# Friedman's differential isoconversional method

Friedman's method obtains an activation energy from reaction rates compared at equal conversion, without a choice of the conversion function. For a single Arrhenius step it returns the activation energy of that step. For parallel paths governed by one conversion variable, the local slope returns the mean of their activation energies, weighted by their rates.

The working example is a metal film that turns into silicide during annealing. The conversion $\alpha$ is the fraction of the initial metal that has reacted, so it runs from 0 to 1.

## Premises and notation

1. The film has one uniform temperature $T(t)$ at each time $t$.
2. The rate depends on $\alpha$ and $T$ alone. Any other variable that affects it, such as ambient pressure or initial film thickness, has the same value in all runs.
3. For a single step,

$$\frac{d\alpha}{dt}=k(T)\,f(\alpha),\qquad k(T)=A\,e^{-E/RT},$$

with $A>0$ and $E$ independent of $T$ and $\alpha$, and $f(\alpha)>0$ at the conversions used.

Here $R$ is the molar gas constant and $E$ is an energy per mole. We write

$$x=\frac1T,\qquad y=\ln\!\left(\frac{d\alpha/dt}{1\ \mathrm{s^{-1}}}\right).$$

The division by the unit makes the argument of the logarithm a pure number. Another unit of time would shift every $y$ by the same constant and leave the slopes unchanged.

## Single step

Take the logarithm of the rate law:

$$y=\ln\!\left(\frac{A f(\alpha)}{1\ \mathrm{s^{-1}}}\right)-\frac{E}{R}\,x .$$

Now fix $\alpha$. The first term is then the same number in every run, whatever the form of $f$. Differentiation with respect to $x$ removes it:

$$\left(\frac{\partial y}{\partial x}\right)_{\alpha}=-\frac{E}{R}.$$

The temperature programme does not enter. A run supplies one pair $(x,y)$ at the chosen conversion, and by premise 2 this pair depends on the temperature at that moment, not on the path by which the film reached it. Holds and ramps can therefore share one plot.

Two runs with different temperatures $T_a$ and $T_b$ at the same conversion are enough. Subtracting their equations gives

$$E=\frac{R\,\ln(r_b/r_a)}{1/T_a-1/T_b},$$

where $r_a$ and $r_b$ are the two values of $d\alpha/dt$.

The intercept gives the product $A f(\alpha)$. It does not separate the factors: replacing $A$ by $\lambda A$ and $f$ by $f/\lambda$, with $\lambda>0$, leaves every rate unchanged. A value of $A$ therefore requires a normalisation of $f$.

## A ramp that can be solved in closed form

We can follow the programme independence explicitly for $f=1-\alpha$ and a ramp on which the inverse temperature falls linearly:

$$\frac1T=\frac1{T_0}-bt,\qquad b>0,\qquad t<\frac{1}{bT_0}.$$

The upper limit on $t$ keeps $T$ positive and finite. With $k_0=k(T_0)$ and $c=Eb/R$, taking $E>0$, the rate constant becomes

$$k(t)=A\,e^{-E/RT_0}\,e^{Ebt/R}=k_0e^{ct}.$$

Separate the variables and integrate from $\alpha=0$ at $t=0$:

$$-\ln(1-\alpha)=\int_0^t k_0e^{cs}\,ds=\frac{k_0}{c}\left(e^{ct}-1\right).$$

Let $g=-\ln(1-\alpha)$ at the chosen conversion. The time at which the film reaches it obeys

$$e^{ct_\alpha}=1+\frac{cg}{k_0}.$$

This time lies on the ramp if $k_0+cg<A$, because the left side of that inequality is $k(t_\alpha)$. The rate at this moment is

$$\left.\frac{d\alpha}{dt}\right|_{t_\alpha}=(1-\alpha)\,k_0e^{ct_\alpha}=(1-\alpha)(k_0+cg).$$

A faster ramp has a larger $c$ and thus a larger rate at the same conversion. Its temperature there is also higher, since

$$\frac1{T_0}-\frac1{T_\alpha}=bt_\alpha=\frac{R}{E}\ln\!\left(1+\frac{cg}{k_0}\right).$$

Use this relation to eliminate $c$ from the logarithm of the rate:

$$y=\ln\!\left(\frac{(1-\alpha)k_0}{1\ \mathrm{s^{-1}}}\right)+\frac{E}{R}\left(\frac1{T_0}-\frac1{T_\alpha}\right).$$

The ramp parameter $b$ has disappeared. All such ramps give points on one line of slope $-E/R$, and an isothermal hold at $T_0$ gives the point at $T_\alpha=T_0$ on the same line.

## Parallel paths with a common conversion

Suppose now that several paths contribute to the same conversion variable:

$$\frac{d\alpha}{dt}=\sum_i r_i,\qquad r_i=A_i e^{-E_i/RT}f_i(\alpha).$$

The $A_i>0$ and $E_i$ are constants, each $f_i(\alpha)\ge0$, and at least one $f_i$ is positive at the conversion considered.

At fixed $\alpha$, each term obeys

$$\left(\frac{\partial r_i}{\partial x}\right)_\alpha=-\frac{E_i}{R}\,r_i .$$

The derivative of the logarithm of the sum is the derivative of the sum divided by the sum:

$$\left(\frac{\partial y}{\partial x}\right)_\alpha
=\frac{\sum_i\partial r_i/\partial x}{\sum_i r_i}
=-\frac1R\,\frac{\sum_i r_iE_i}{\sum_i r_i}.$$

The local Friedman energy, defined as $-R$ times this slope, is therefore

$$\boxed{\;\bar E(\alpha,T)=\frac{\sum_i r_i(\alpha,T)\,E_i}{\sum_i r_i(\alpha,T)}=\sum_i w_iE_i\;},\qquad w_i=\frac{r_i}{\sum_j r_j}.$$

The weights are non-negative and add up to 1, so $\bar E$ lies between the smallest and the largest $E_i$ of the contributing paths. It depends on temperature as well as on conversion, because the $r_i$ do.

A constant $\bar E$ along $\alpha$ does not prove a single path. If $f_i(\alpha)=c_if(\alpha)$ for every path, with constants $c_i$, the common factor $f$ cancels from the weights. At fixed temperature $\bar E$ is then independent of $\alpha$, even when the $E_i$ differ.

## Temperature dependence and curvature

To find how $\bar E$ changes with temperature, differentiate a weight at fixed $\alpha$. From $\ln w_i=\ln r_i-\ln\sum_j r_j$ for a contributing path,

$$\frac{\partial w_i}{\partial x}=w_i\left(-\frac{E_i}{R}+\frac{\bar E}{R}\right).$$

Multiply by $E_i$ and sum:

$$\frac{\partial\bar E}{\partial x}
=-\frac1R\left(\sum_i w_iE_i^2-\bar E^2\right)
=-\frac1R\sum_i w_i(E_i-\bar E)^2 .$$

Since $dx/dT=-1/T^2$, this becomes

$$\left(\frac{\partial\bar E}{\partial T}\right)_\alpha=\frac{1}{RT^2}\sum_i w_i(E_i-\bar E)^2\ \ge 0 .$$

The Friedman energy at fixed conversion thus rises with temperature unless all contributing paths have the same activation energy. The same sum gives the curvature of the plot:

$$\left(\frac{\partial^2y}{\partial x^2}\right)_\alpha=\frac1{R^2}\sum_i w_i(E_i-\bar E)^2 .$$

For two paths the sum reduces to $w_1w_2(E_1-E_2)^2$.

## What a straight-line fit returns

With several runs we fit a line to the points $(x_n,y_n)$ at one conversion. Let $x_{\mathrm m}$ be the mean of the $x_n$, and let $S=\sum_n(x_n-x_{\mathrm m})^2$, which is positive when at least two temperatures differ. The unweighted least-squares slope is

$$m=\frac1S\sum_n(x_n-x_{\mathrm m})\,y_n .$$

Let $x_{\min}$ and $x_{\max}$ be the extreme values of $x_n$. Each ordinate can be written as

$$y_n=y(x_{\min})+\int_{x_{\min}}^{x_n}y'(x)\,dx .$$

The constant $y(x_{\min})$ drops out because the deviations $x_n-x_{\mathrm m}$ add up to zero. Exchanging the sum and the integral gives

$$m=\int_{x_{\min}}^{x_{\max}}W(x)\,y'(x)\,dx,\qquad
W(x)=\frac1S\sum_{x_n>x}(x_n-x_{\mathrm m}).$$

The function $W$ has two properties:

- **It is non-negative.** For $x\ge x_{\mathrm m}$ every term in its sum is positive. For $x<x_{\mathrm m}$ the sum equals minus the sum over the points with $x_n\le x$, whose deviations are all negative.
- **Its integral is 1.** Put $y=x$ into the formula for $m$: the fitted slope is 1 and $y'=1$.

Since $y'=-\bar E/R$, the fitted energy is

$$E_{\mathrm{fit}}=-Rm=\int_{x_{\min}}^{x_{\max}}W(x)\,\bar E(\alpha,1/x)\,dx .$$

It is an average of the local energy over the temperature range of the runs. Because $\bar E$ does not decrease with temperature, $E_{\mathrm{fit}}$ lies between the values of $\bar E$ at the lowest and the highest temperature.

## Why one conversion variable is needed

The weighted-mean formula relies on premise 2. To see what changes without it, consider a film made of two equal, independent regions. Each has its own conversion $\alpha_i$ and follows

$$\frac{d\alpha_i}{dt}=k_i(1-\alpha_i),\qquad \alpha=\frac{\alpha_1+\alpha_2}{2},$$

where each $k_i$ is an Arrhenius rate constant. The same total $\alpha$ can now be divided between the regions in different ways.

For isothermal holds starting from zero conversion, let $p_i=1-\alpha_i=e^{-k_it}$. The total rate is $\tfrac12\sum_i k_ip_i$, and the rate weights are $w_i=k_ip_i/\sum_jk_jp_j$. Keeping $\alpha$ fixed means keeping $\sum_i p_i$ fixed:

$$\sum_i p_i\,(k_i\,dt+t\,dk_i)=0 .$$

Insert $dk_i=-(E_i/R)k_i\,dx$ and solve for the change in time:

$$\frac{dt}{dx}=\frac{t\bar E}{R},\qquad \bar E=\sum_iw_iE_i .$$

The differential of $\sum_i k_ip_i$ is $\sum_i[p_i\,dk_i-k_ip_i(k_i\,dt+t\,dk_i)]$. Dividing by $\sum_i k_ip_i\,dx$ and using the two previous relations gives

$$\left(\frac{dy}{dx}\right)_\alpha=-\frac1R\left[\bar E-t\sum_iw_ik_i(E_i-\bar E)\right].$$

For the two regions, $E_1-\bar E=w_2(E_1-E_2)$ and $E_2-\bar E=-w_1(E_1-E_2)$. The apparent energy is therefore

$$E_{\mathrm{app}}=\bar E-t\,w_1w_2(k_1-k_2)(E_1-E_2).$$

At $t>0$ the extra term vanishes only if the two rate constants or the two activation energies are equal. The rate-weighted mean is thus a result for paths that share one $\alpha$, not for any collection of parallel reactions.

## Numerical illustration: a model silicide film

We model the film with two paths that share one conversion variable. The first acts on all unreacted metal, and the second also needs silicide that has already formed:

$$\frac{d\alpha}{dt}=k_1(1-\alpha)+k_2\,\alpha(1-\alpha).$$

The assumed activation energies are $E_1=$ 200 kJ/mol and $E_2=$ 140 kJ/mol. The assumed rate constants at 700 K are $k_1=$ 2 × 10⁻⁴ s⁻¹ and $k_2=$ 2 × 10⁻³ s⁻¹. At other temperatures each follows

$$k_i(T)=k_i(T_2)\exp\!\left[-\frac{E_i}{R}\left(\frac1T-\frac1{T_2}\right)\right],\qquad T_2=\text{700 K}.$$

**Step 1: the isothermal curve.** Set $v=\alpha/(1-\alpha)$. Then $dv/dt=(d\alpha/dt)/(1-\alpha)^2$, and with $1/(1-\alpha)=1+v$ the rate law becomes linear:

$$\frac{dv}{dt}=k_1+(k_1+k_2)v .$$

With $v=0$ at $t=0$, its solution is

$$v=\frac{k_1}{k_1+k_2}\left[e^{(k_1+k_2)t}-1\right].$$

Solving for the time and returning to $\alpha$ gives

$$t_\alpha=\frac{1}{k_1+k_2}\ln\frac{k_1+k_2\alpha}{k_1(1-\alpha)} .$$

**Step 2: times and rates at fixed conversion.** Three films are held at 680, 700 and 720 K. We read each run at $\alpha=$ 0.1 and $\alpha=$ 0.5:

| $T$ (K) | $t_\alpha$ (s), $\alpha=$ 0.1 | $d\alpha/dt$ (s⁻¹), $\alpha=$ 0.1 | $t_\alpha$ (s), $\alpha=$ 0.5 | $d\alpha/dt$ (s⁻¹), $\alpha=$ 0.5 |
|---|---|---|---|---|
| 680 | 908 | 1.54 × 10⁻⁴ | 2590 | 2.83 × 10⁻⁴ |
| 700 | 363 | 3.60 × 10⁻⁴ | 1130 | 6.00 × 10⁻⁴ |
| 720 | 151 | 8.19 × 10⁻⁴ | 509 | 0.00124 |

**Step 3: slopes and weighted means.** A least-squares line through the three values of $y$ at each conversion gives $E_{\mathrm{fit}}$. The common factor $1-\alpha$ cancels from the weights, so the local energy is

$$\bar E=\frac{k_1E_1+k_2\alpha E_2}{k_1+k_2\alpha}.$$

All energies in the next table are in kJ/mol:

| $\alpha$ | $E_{\mathrm{fit}}$ | $\bar E$ at 680 K | $\bar E$ at 700 K | $\bar E$ at 720 K |
|---|---|---|---|---|
| 0.1 | 169.9 | 165.5 | 170.0 | 174.3 |
| 0.5 | 150.0 | 147.7 | 150.0 | 152.6 |

In each row the fitted energy lies between the local energies at the two outer temperatures, as the averaging formula requires. It is lower at the larger conversion because the second path, which has the smaller activation energy, then carries a larger share of the rate. In this model the Friedman energy changes from 169.9 to 150.0 kJ/mol while $E_1$ and $E_2$ stay constant.

The fitted energy from the three holds is compared with the local energies at 680 and 720 K as the conversion varies, with $E_1$, $E_2$ and the rate constants at 700 K held fixed. All three curves start at $E_1$ for zero conversion and fall towards $E_2$ without reaching it. At every conversion above zero, the fitted energy lies between the two local energies.

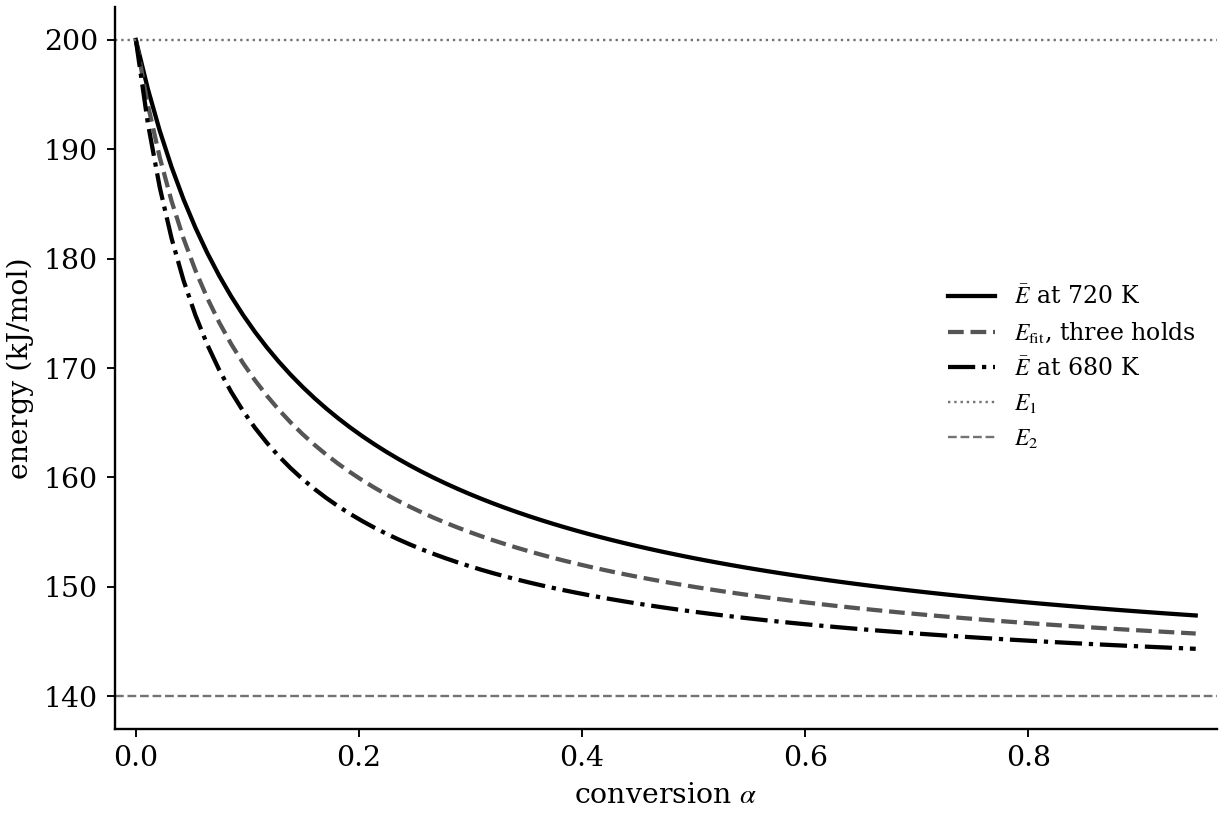

